# Trap filling at the switching threshold

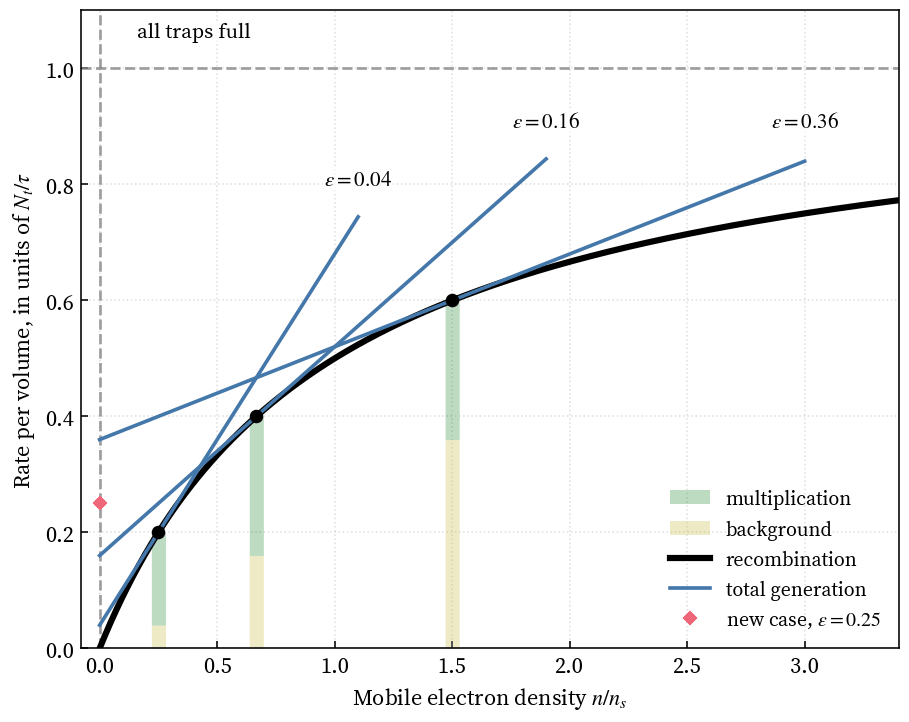

Consider a rate model of a uniform threshold-switching film. Mobile electrons, of density $n$, are lost to traps of density $N_t$, each of which empties after a mean time $\tau$. Half the traps are full at $n=n_s$. In the units of the figure, the black curve is therefore also the filled fraction, $f=x/(1+x)$ with $x=n/n_s$.

Each blue line starts on the left axis at the background generation $\varepsilon$. Its slope is the multiplication rate per electron, divided by the capture rate per electron when all traps are empty. Raising the field steepens the line about its fixed starting point. Steady states lie where line and curve meet, and the lines drawn are those that just touch the curve. Any steeper, and generation exceeds recombination at every density: this is the threshold.

Compare the heights of the three black dots with the starting points of their lines. The dots climb in equal steps; the starting points do not. From the lowest line to the highest, the background grows ninefold. By what factor does the filled fraction grow?

The tangent gives the law. The curve has slope $(1-f)^2$ at $x=f/(1-f)$, so the tangent meets the left axis at

$$\varepsilon=f-(1-f)^2\,\frac{f}{1-f}=f^2 .$$

Hence $f=\sqrt{\varepsilon}$ at threshold, for $0<\varepsilon<1$. The background's share of the total generation is $\varepsilon/f$, which is again $\sqrt{\varepsilon}$. The yellow part of each bar thus occupies the same fraction of the bar as the full traps do of all traps.

Now take the red diamond, $\varepsilon=0.25$. The law puts the point of contact at height $0.5$. Find that height on the black curve and read the threshold density below it. Then lay a ruler from the diamond to this point: its slope should be $(1-0.5)^2=0.25$, the multiplication the field must supply. How would the bar under the new point be divided?